Dear colleague,

When you press a flat template on a spin-on resist film that fills a long strip field of width $W$, the time the film takes to thin from $h_0$ to $h_f$ under a constant mean pressure $p$ is
\begin{equation}\label{eq:result}
t_f=\frac{\mu W^2}{2p}\left(\frac{1}{h_f^2}-\frac{1}{h_0^2}\right),
\end{equation}
where $\mu$ is the viscosity of the resist. I derive this below from five premises. I then apply the same equations to liquid jetted in separate portions, for which the pitch takes the place of the field width, and I finish with numbers for a model resist.

\paragraph{Conventions and premises.}
Take $x$ across the field, with $x=0$ on its centre line, $y$ along the field, and $z$ normal to the substrate. The substrate is at rest at $z=0$, and the face of the template is at $z=h(t)$. The closing speed is $V=-dh/dt$, positive when the film thins. The velocity of the liquid has components $u$ along $x$ and $w$ along $z$. I write $P$ for the local pressure in the liquid, measured from the ambient pressure, and $p$ for the applied force divided by the area of the field. The result holds under the following premises.

\begin{enumerate}
\item \emph{Geometry.} Template and substrate are rigid, flat and parallel, and the template has no relief. The field covers $|x|\le W/2$. By a long strip I mean that the flow does not depend on $y$ and has no component along $y$, so that forces and volumes can be counted per unit length. At $t=0$ the liquid fills the whole gap, of height $h_0$.

\item \emph{Liquid.} The resist is an incompressible Newtonian continuum of constant viscosity $\mu$ and density $\rho$, and it is not cured until the pressing has ended. It neither slips on the plates nor penetrates them. Gravity and long-range surface forces are left out.

\item \emph{Edges.} At $x=\pm W/2$ the gap opens into a reservoir at ambient pressure, which takes up the expelled liquid without resistance and without a capillary pressure. Thus $P=0$ at both edges.

\item \emph{Thin gap and slow flow.} The aspect ratio $\epsilon=h/W$ and the Reynolds number $\mathrm{Re}=\rho Vh/\mu$ are both small compared with one, and I work to leading order in them. The flow changes on the same time scale as the gap, $h/V$.

\item \emph{Load.} From $t=0$ a constant force per unit length, $f=pW$, presses on the template in addition to the ambient pressure. The inertia of the template is left out, so the liquid carries this force at every instant.
\end{enumerate}

\paragraph{The equations in a thin gap.}
By premises 1 and 2 the liquid obeys the continuity equation and the Navier--Stokes equations in two dimensions:
\begin{equation}\label{eq:cont}
\frac{\partial u}{\partial x}+\frac{\partial w}{\partial z}=0,
\end{equation}
\begin{equation}\label{eq:ns}
\begin{aligned}
\rho\frac{Du}{Dt}&=-\frac{\partial P}{\partial x}+\mu\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}\right),\\
\rho\frac{Dw}{Dt}&=-\frac{\partial P}{\partial z}+\mu\left(\frac{\partial^2w}{\partial x^2}+\frac{\partial^2w}{\partial z^2}\right),
\end{aligned}
\end{equation}
where $D/Dt=\partial/\partial t+u\,\partial/\partial x+w\,\partial/\partial z$. On the substrate $u=w=0$, and on the template $u=0$ and $w=-V$.

To see which terms survive under premise 4, pick any instant and call the gap and the closing speed at that instant $H$ and $V_H$. Measure $x$ in units of $W$, $z$ in units of $H$, $w$ in units of $V_H$ and time in units of $H/V_H$. The two terms of Eq.~\eqref{eq:cont} must cancel, so the unit of $u$ is $U=V_HW/H$. The pressure gradient drives the liquid against the shear term $\mu\,\partial^2u/\partial z^2$, so I take $\mu UW/H^2$ as the unit of pressure. With tildes on the scaled quantities, Eqs.~\eqref{eq:ns} become
\begin{equation}\label{eq:scaled}
\begin{aligned}
\mathrm{Re}\,\frac{D\tilde u}{D\tilde t}&=-\frac{\partial\tilde P}{\partial\tilde x}+\epsilon^2\frac{\partial^2\tilde u}{\partial\tilde x^2}+\frac{\partial^2\tilde u}{\partial\tilde z^2},\\
\epsilon^2\,\mathrm{Re}\,\frac{D\tilde w}{D\tilde t}&=-\frac{\partial\tilde P}{\partial\tilde z}+\epsilon^4\frac{\partial^2\tilde w}{\partial\tilde x^2}+\epsilon^2\frac{\partial^2\tilde w}{\partial\tilde z^2},
\end{aligned}
\end{equation}
with $\epsilon$ and $\mathrm{Re}$ evaluated at the chosen instant. I drop every term that carries a factor $\mathrm{Re}$ or $\epsilon^2$ and return to the original variables:
\begin{equation}\label{eq:lub}
\frac{\partial P}{\partial z}=0,\qquad
\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial P}{\partial x}.
\end{equation}
The first equation says that the pressure is uniform across the gap. The second says that, at each $x$, the pressure gradient is balanced by the change of shear stress with height. No time derivative is left, so the flow at each instant is fixed by the gap and the closing speed at that instant.

\paragraph{Velocity, flux and pressure.}
Since $\partial P/\partial x$ does not depend on $z$, the second of Eqs.~\eqref{eq:lub} can be integrated twice in $z$. The two constants of integration follow from $u=0$ at $z=0$ and at $z=h$, and the profile is a parabola:
\begin{equation}\label{eq:profile}
u=-\frac{1}{2\mu}\frac{\partial P}{\partial x}\,z(h-z).
\end{equation}
The minus sign makes the liquid move from high to low pressure. Because $\int_0^h z(h-z)\,dz=h^3/6$, the volume that passes a given $x$ per unit time and unit length is
\begin{equation}\label{eq:flux}
q=\int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{\partial P}{\partial x}.
\end{equation}

Next I integrate Eq.~\eqref{eq:cont} across the gap. The plates are parallel, so $h$ does not depend on $x$, and the derivative with respect to $x$ can be taken outside the integral. The second term gives $w(h)-w(0)=-V$. Hence
\begin{equation}\label{eq:volume}
\frac{\partial q}{\partial x}=V,\qquad q=Vx+C,
\end{equation}
with $C$ independent of $x$. Inserting this in Eq.~\eqref{eq:flux} gives $\partial P/\partial x=-12\mu(Vx+C)/h^3$. Integrated from one edge to the other, this gradient yields a pressure difference $-12\mu CW/h^3$. Premise 3 makes that difference zero, so $C=0$. The flux $q=Vx$ is then the rate at which the template displaces liquid between the centre line and $x$.

Integrating the gradient once more, with $P=0$ at $x=W/2$, I obtain the pressure under the template:
\begin{equation}\label{eq:pressure}
P(x)=\frac{6\mu V}{h^3}\left(\frac{W^2}{4}-x^2\right).
\end{equation}
The velocity of Eq.~\eqref{eq:profile} becomes
\begin{equation}\label{eq:u}
u=\frac{6Vx}{h^3}\,z(h-z).
\end{equation}
It vanishes on the centre line and is directed towards the nearer edge everywhere else inside the gap.

\paragraph{The force balance.}
A Newtonian liquid pushes on the template with the normal stress $P-2\mu\,\partial w/\partial z$. On the face of the template $u=0$ at every $x$, so $\partial u/\partial x=0$ there, and Eq.~\eqref{eq:cont} then gives $\partial w/\partial z=0$. The normal stress is therefore $P$ itself. By premise 5 its integral over the field equals the load:
\begin{equation}\label{eq:force}
f=\int_{-W/2}^{W/2}P\,dx=\frac{6\mu V}{h^3}\left(\frac{W^3}{4}-\frac{W^3}{12}\right)=\frac{\mu VW^3}{h^3}.
\end{equation}

You can confirm the coefficient by an energy balance. The load does work at the rate $fV$ per unit length. The liquid leaves at $P=0$, and its kinetic energy has been dropped with the terms in $\mathrm{Re}$, so all of this work must be dissipated in the gap. To leading order in $\epsilon$ the dissipation per unit volume is $\mu(\partial u/\partial z)^2$. With Eq.~\eqref{eq:u}, the total is
\begin{equation}\label{eq:diss}
\mu\left(\frac{6V}{h^3}\right)^2\int_{-W/2}^{W/2}x^2\,dx\int_0^h(h-2z)^2\,dz
=\mu\left(\frac{6V}{h^3}\right)^2\frac{W^3}{12}\,\frac{h^3}{3}
=\frac{\mu V^2W^3}{h^3},
\end{equation}
which equals $fV$ with the force of Eq.~\eqref{eq:force}.

Setting $f=pW$ in Eq.~\eqref{eq:force} and solving for the closing speed gives the equation of motion of the gap:
\begin{equation}\label{eq:ode}
V=-\frac{dh}{dt}=\frac{p\,h^3}{\mu W^2}.
\end{equation}
With this speed, Eq.~\eqref{eq:pressure} reads $P=\frac{3}{2}\,p\,(1-4x^2/W^2)$. The pressure distribution thus stays the same throughout the pressing, with a peak of $3p/2$ on the centre line, while the speed falls as the cube of the gap.

\paragraph{The thinning time.}
Equation~\eqref{eq:ode} separates as $dt=-(\mu W^2/p)\,dh/h^3$. The gap runs from $h_0$ at $t=0$ down to $h_f$ at $t=t_f$, and reversing the limits removes the minus sign:
\begin{equation}\label{eq:time}
t_f=\frac{\mu W^2}{p}\int_{h_f}^{h_0}\frac{dh}{h^3}
=\frac{\mu W^2}{2p}\left(\frac{1}{h_f^2}-\frac{1}{h_0^2}\right).
\end{equation}
This is Eq.~\eqref{eq:result}. Stopping the integration at an arbitrary time gives the whole course of the thinning:
\begin{equation}\label{eq:course}
h(t)=\frac{h_0}{\sqrt{1+t/\tau}},\qquad \tau=\frac{\mu W^2}{2p\,h_0^2}.
\end{equation}
If you record the gap during such a pressing, the prediction is that $1/h^2$ plotted against $t$ is a straight line of slope $2p/(\mu W^2)$.

The solution also lets you check premise 4. By Eq.~\eqref{eq:ode},
\begin{equation}\label{eq:small}
\epsilon=\frac{h}{W},\qquad \mathrm{Re}=\frac{\rho\,p\,h^4}{\mu^2W^2}.
\end{equation}
Both decrease as the film thins, so if they are small at $h_0$ they are small for the rest of the pressing.

\paragraph{What the result implies.}
At fixed mean pressure the time grows as the square of the field width: a field twice as wide takes four times as long. If you hold the force per unit length fixed instead, then $p=f/W$ and the time grows as $W^3$.

The two powers of $W$ at fixed pressure have separate origins. The velocity averaged over the gap is
\begin{equation}\label{eq:mean}
\bar u=\frac{q}{h}=\frac{Vx}{h}=\frac{p\,h^2x}{\mu W^2},
\end{equation}
and at the edge it equals $ph^2/(2\mu W)$. One power of $W$ therefore comes from the speed, since the same pressure is spread over a longer path. For the other, follow a plane $x=X(t)$ that moves with $\bar u$, so that no net volume crosses it. It obeys $dX/dt=-(X/h)\,dh/dt$, which means that $Xh$ is constant. The plane that arrives at the edge at time $t_f$ started at $X=Wh_f/(2h_0)$ and has travelled
\begin{equation}\label{eq:travel}
\ell=\frac{W}{2}\left(1-\frac{h_f}{h_0}\right).
\end{equation}
This distance is proportional to $W$, which supplies the second power. The factor $1-h_f/h_0$ in it is also the fraction of the initial liquid that must leave the field.

The initial thickness enters Eq.~\eqref{eq:time} through a subtracted term, so for every $h_0$ allowed by the premises $t_f<\mu W^2/(2ph_f^2)$. If $h_0\ge 2h_f$, you can apply Eq.~\eqref{eq:time} to the last halving of the gap, from $2h_f$ to $h_f$. That stage takes the share
\begin{equation}\label{eq:share}
\phi=\frac{h_f^{-2}-(2h_f)^{-2}}{h_f^{-2}-h_0^{-2}}=\frac{3/4}{1-(h_f/h_0)^2}
\end{equation}
of the total time, which is more than three quarters. Finally, pressure and time enter as the product $pt_f$. To shorten the pressing by a given factor at fixed viscosity, width and thicknesses, you must raise the pressure by that same factor.

\paragraph{Liquid jetted in lines.}
Now keep the plates, the liquid and the mean pressure $p$ over the whole field, but replace the filled gap of premise 1 and the edge condition of premise 3 by two new premises.

\begin{enumerate}
\setcounter{enumi}{5}
\item \emph{Dose.} The liquid is placed in equal, separate portions at a pitch $s$, each centred in its own cell, and a whole number of cells spans the field. The total volume is that of the final film of thickness $h_f$, so there is no excess. At $t=0$ the gap is $h_0$ and every portion bridges it.

\item \emph{Rims.} The gas between the portions stays at ambient pressure, and the pressure jump across each meniscus is set to zero. Thus $P=0$ at the rim of each portion. In premise 4 the width of a portion now replaces $W$.
\end{enumerate}

Take first portions in the form of lines parallel to $y$, as a model of drops that have merged along their rows. Each line has the cross-section $sh_f$, so at gap $h$ its width is $b=sh_f/h$. It is a strip with zero pressure on both sides, and Eq.~\eqref{eq:force} applies to it with $b$ in place of $W$. The $W/s$ lines are identical and share the load $pW$ equally, so each carries $ps$:
\begin{equation}\label{eq:lineforce}
ps=\frac{\mu Vb^3}{h^3},\qquad\text{hence}\qquad V=\frac{p\,h^6}{\mu s^2h_f^3}.
\end{equation}
Neighbouring lines meet when $b=s$, which happens at $h=h_f$, and at that moment the film is complete. The time needed is $\int dh/V$:
\begin{equation}\label{eq:linetime}
t_{\mathrm{line}}=\frac{\mu s^2h_f^3}{p}\int_{h_f}^{h_0}\frac{dh}{h^6}
=\frac{\mu s^2}{5p\,h_f^2}\left[1-\left(\frac{h_f}{h_0}\right)^5\right].
\end{equation}
The field width has dropped out. Each rim advances by $(s/2)(1-h_f/h_0)$, which is Eq.~\eqref{eq:travel} with the pitch in place of $W$. Dividing Eq.~\eqref{eq:time} by Eq.~\eqref{eq:linetime} gives
\begin{equation}\label{eq:ratio}
\frac{t_f}{t_{\mathrm{line}}}=\frac{5}{2}\left(\frac{W}{s}\right)^2\frac{1-(h_f/h_0)^2}{1-(h_f/h_0)^5}.
\end{equation}

Suppose that you relax premise 7 and let the menisci pull, so that the pressure at the rims is $-P_c$ with $P_c\ge0$. This adds the constant $-P_c$ to the pressure inside each line, and the balance becomes $ps+P_cb=\mu Vb^3/h^3$. The width $b$ at a given gap is unchanged, so $V$ is at least as large as before at every gap, however $P_c$ depends on $h$. Equation~\eqref{eq:linetime} is therefore an upper bound on the closing time of lines with capillary suction.

\paragraph{Liquid jetted in round drops.}
Return to premise 7 as stated, and place round drops on a square array of pitch $s$. The flow now depends on $y$ as well. To leading order each horizontal velocity component obeys an equation of the form \eqref{eq:lub}, so Eqs.~\eqref{eq:flux} and \eqref{eq:volume} become
\begin{equation}\label{eq:plane}
\mathbf q=-\frac{h^3}{12\mu}\nabla P,\qquad \nabla\cdot\mathbf q=V,
\end{equation}
where $\nabla$ acts in the plane of the film. Each drop has the volume $s^2h_f$, so its radius $a$ satisfies $\pi a^2h=s^2h_f$. Let $r$ be the distance from its centre. The volume displaced inside a circle of radius $r$ must cross that circle, $2\pi rq_r=\pi r^2V$, and so $q_r=Vr/2$. Then $\partial P/\partial r=-6\mu Vr/h^3$, and with $P=0$ at $r=a$,
\begin{equation}\label{eq:droppressure}
P=\frac{3\mu V}{h^3}\left(a^2-r^2\right).
\end{equation}
Each drop carries the load on one cell:
\begin{equation}\label{eq:dropforce}
ps^2=\int_0^aP\,2\pi r\,dr=\frac{3\pi\mu Va^4}{2h^3},\qquad\text{hence}\qquad
V=\frac{2\pi p\,h^5}{3\mu s^2h_f^2}.
\end{equation}
Neighbouring drops touch when $a=s/2$, that is, at the gap $h_c=4h_f/\pi$. They start out separate if $h_0>h_c$, and the time to first contact is
\begin{equation}\label{eq:droptime}
t_c=\int_{h_c}^{h_0}\frac{dh}{V}
=\frac{3}{8\pi}\left(\frac{\pi}{4}\right)^4\frac{\mu s^2}{p\,h_f^2}\left[1-\left(\frac{h_c}{h_0}\right)^4\right].
\end{equation}

After contact the wetted region is no longer a set of circles, but its dependence on the pitch follows from scaling. Treat the array as periodic, and keep premise 7 for the gas that is now enclosed. Measure lengths in the plane in units of $s$, the gap in units of $h_f$, the pressure in units of $p$ and time in units of $t_s=\mu s^2/(ph_f^2)$, and mark these variables with hats. Equations~\eqref{eq:plane}, the motion of the rim with the mean velocity $\mathbf q/h$, and the force balance on one cell become
\begin{equation}\label{eq:cell}
\hat\nabla^2\hat P=\frac{12}{\hat h^3}\frac{d\hat h}{d\hat t},\qquad
\hat{\mathbf v}_{\mathrm{rim}}=-\frac{\hat h^2}{12}\hat\nabla\hat P,\qquad
\int_{\mathrm{wetted}}\hat P\,d\hat x\,d\hat y=1,
\end{equation}
with $\hat P=0$ on the rim. These equations contain no parameter, and the initial state is fixed by $h_0/h_f$. The time at which the liquid covers a given fraction of the cell is therefore $t_s$ times a number set by that fraction and by $h_0/h_f$. For drops, as for lines, it scales with the square of the pitch and does not contain the field width.

\paragraph{Numerical illustration.}
Take a long strip field of width $W=26$~mm, pressed from $h_0=100$~nm to $h_f=30$~nm. For a model resist I assume a viscosity $\mu=0.01$~Pa\,s and a density $\rho=1000$~kg/m$^3$, and I assume a mean pressure $p=100$~kPa. All the values that follow belong to this model.

At the start, Eq.~\eqref{eq:small} gives $\epsilon=3.8 \times 10^{-6}$ and $\mathrm{Re}=1.5 \times 10^{-13}$, so premise 4 is met. The closing speed of Eq.~\eqref{eq:ode} falls from $14.8$~pm/s to $0.399$~pm/s, and the time constant of Eq.~\eqref{eq:course} is $\tau=0.939$ hours. The thinning time is
\begin{equation}\label{eq:number}
t_f=3.42 \times 10^{4}\ \mathrm{s}=9.49\ \mathrm{hours}.
\end{equation}
The last halving of the gap takes $82$ per cent of this time. A share of $70$ per cent of the liquid has to leave the field, and the distance of Eq.~\eqref{eq:travel} is $9.1$~mm. To finish in $1$~s, the model would need a mean pressure of $3.42$~GPa.

Now jet the same liquid at an assumed pitch $s=100$~$\mu$m, and press it from the same initial gap with the same mean pressure. For lines, the aspect ratio $h/b$ and the Reynolds number are largest at the start, where they are $0.0033$ and $3.7 \times 10^{-7}$. For round drops the corresponding values, with the diameter as the width, are $0.0016$ and $2.3 \times 10^{-7}$. Premise 4 is thus met in both cases. The round drops first touch at a gap of $38.2$~nm, after $t_c=0.0494$~s. The lines close into a complete film of thickness $30$~nm after $t_{\mathrm{line}}=0.222$~s, each rim having advanced by $35$~$\mu$m. By Eq.~\eqref{eq:ratio}, the spin-on film takes $1.54 \times 10^{5}$ times as long as the lines to reach the same thickness.

The gap $h$ is plotted against time on a logarithmic axis for the spin-on film of width $W=26$~mm, from Eq.~\eqref{eq:course}, and for the lines at pitch $s=100$~$\mu$m, from the integral of Eq.~\eqref{eq:lineforce}. Both start from $h_0=100$~nm with $\mu=0.01$~Pa\,s and $p=100$~kPa, and I stop each pressing at $h_f=30$~nm. You can see that both spend most of their time near the final thickness, and that the lines have closed long before the film has thinned noticeably.

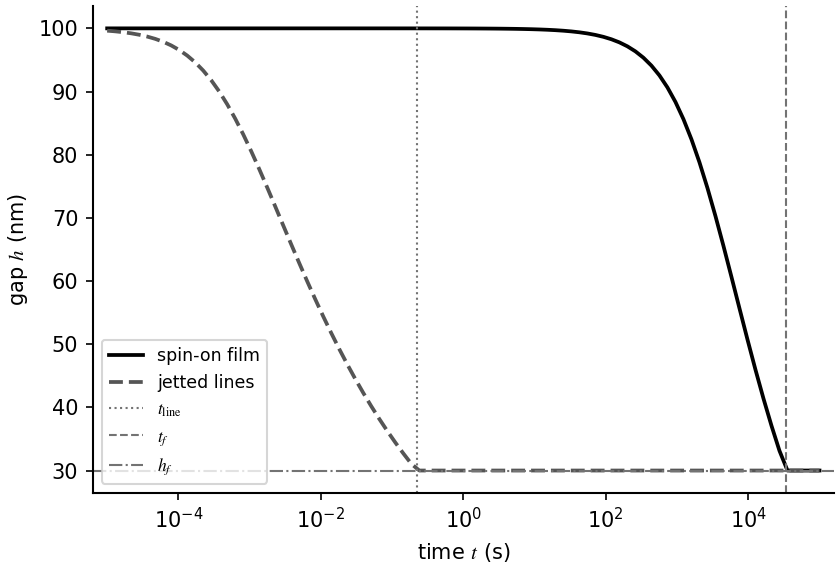

